\paragraph{At ``the amplitude is $\sin u/u$''.}
A square mirror of width $w$ is tilted by a small angle $a$ about its central axis, here the $y$ axis. Coherent light of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ arrives at normal incidence, and the reflectance is uniform. ``Unresolved'' means that every point of the mirror enters the image amplitude with the same weight. With the time factor $e^{-i\omega t}$, a point lying deeper by $z$ adds the phase $2kz$. For $z=ax$ the average over the mirror is
\begin{equation}
S(u)=\frac{1}{w}\int_{-w/2}^{w/2}e^{2ikax}\,dx=\frac{\sin u}{u},\qquad u=\frac{2\pi a w}{\lambda}.
\end{equation}
The first black lies at $u=\pi$, so $a=\lambda/(2w)$. For 16 µm aluminium mirrors at 248 nm this is 7.75 mrad, and the edges then stand 62 nm above and below the axis.

\paragraph{At ``$z=ax$''.}
Here a premise slips in: the mirror is flat. Drop it and let the surface be a shallow paraboloid. With $s=2x/w$ and $t=2y/w$, and to first order in the surface slopes,
\begin{equation}
z=\frac{aw}{2}\,s+b\,(s^2+t^2),\qquad 2kz=us+\beta(s^2+t^2),\qquad \beta=\frac{4\pi b}{\lambda}.
\end{equation}
The bow $b$ is the depth of an edge midpoint below the centre of the untilted mirror. The other premises stay in force.

\paragraph{At ``average over the mirror''.}
The double integral is now a product of an $s$ integral and a $t$ integral. The $t$ integral does not contain the tilt. It cancels when the amplitude is divided by that of the same bowed mirror at $a=0$:
\begin{equation}
g(u)=\frac{F(u)}{F(0)},\qquad F(u)=\frac12\int_{-1}^{1}e^{i(us+\beta s^2)}\,ds .
\end{equation}
Bending along the tilt axis therefore leaves $g$ unchanged; bending across it does not.

\paragraph{At ``the first correction''.}
Expanding $F$ in $\beta$ requires one new integral,
\begin{equation}
M(u)=\frac12\int_{-1}^{1}s^2e^{ius}\,ds=-S''(u)=\frac{\sin u}{u}+\frac{2\cos u}{u^2}-\frac{2\sin u}{u^3},
\end{equation}
with $M(0)=1/3$. Hence $F(u)=S+i\beta M+O(\beta^2)$ and $F(0)=1+i\beta/3+O(\beta^2)$, which gives
\begin{equation}
g(u)=S(u)+i\beta\left[M(u)-\tfrac13S(u)\right]+O(\beta^2).
\end{equation}
The correction is in quadrature with the flat-mirror amplitude. Where $S\neq0$, it changes the intensity $|g|^2$ at order $\beta^2$ at the earliest.

\paragraph{At ``black''.}
At $u=\pi$ we have $S=0$ and $M=-2/\pi^2$, so the leading intensity is
\begin{equation}
|g(\pi)|^2=\frac{4\beta^2}{\pi^4}=\left(\frac{8b}{\pi\lambda}\right)^2 .
\end{equation}
Can a slightly different tilt restore the black? Pair the points $s$ and $-s$: their sum is $2\cos(us)\,e^{i\beta s^2}$. The bow turns the outer pairs further than the inner ones, so their real amplitudes no longer cancel along one line. Near $u=\pi$, a change of tilt adjusts the real part of $g$ at first order, but the imaginary part $-2\beta/\pi^2$ changes only at higher order. The residue above thus remains, to order $\beta^2$, at the best tilt.

\paragraph{At ``how large''.}
Take an assumed bow of 5 nm. Then $\beta=$ 0.253, and the first black keeps 0.264 percent of the untilted intensity. Numerical integration of the unexpanded $F$ gives 0.264 percent at $u=\pi$. These are values for the model bow.

The flat mirror goes fully black at $u=\pi$, while a bowed mirror keeps some light at every tilt around it, and doubling the bow raises this floor about fourfold. The curves show $|g|^2$ near the first black for a flat mirror and for bows of 5 nm and 10 nm, computed from the unexpanded $F$ at a fixed wavelength of 248 nm.

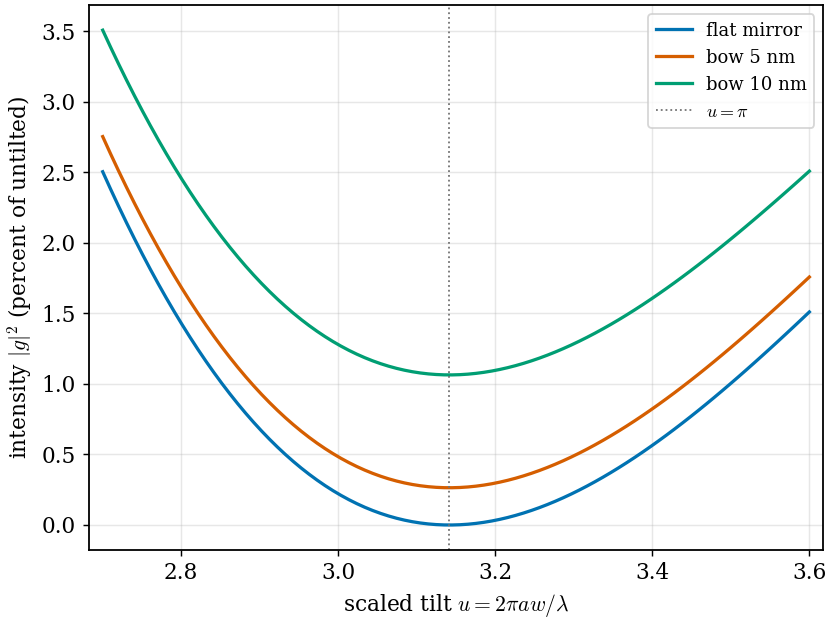

\paragraph{At ``the next zero''.}
At $u=n\pi$, with $n$ a positive integer, $M=2(-1)^n/(n^2\pi^2)$. The leading residue therefore falls as $1/n^4$: doubling the tilt to reach the second zero cuts it to one sixteenth, here 0.0165 percent.

\paragraph{At ``opposite phase''.}
The deepest negative value of $S$ lies at $u_1=$ 4.49, the root of $\tan u=u$ between $\pi$ and $2\pi$. There $S=$ −0.217, an intensity of 4.72 percent. Since $uS''+2S'+uS=0$ and $S'(u_1)=0$, it follows that $M(u_1)=S(u_1)$ and
\begin{equation}
g(u_1)=S(u_1)\left(1+\tfrac23\,i\beta\right)+O(\beta^2).
\end{equation}
To first order the bow leaves the strength of this state alone and moves its phase from $\pi$ to $\pi+2\beta/3$. For the assumed bow the shift is 9.68 degrees; reversing the bow reverses its sign. One flatness error thus does two things: it puts light into the black state and turns the negative state away from exact opposition.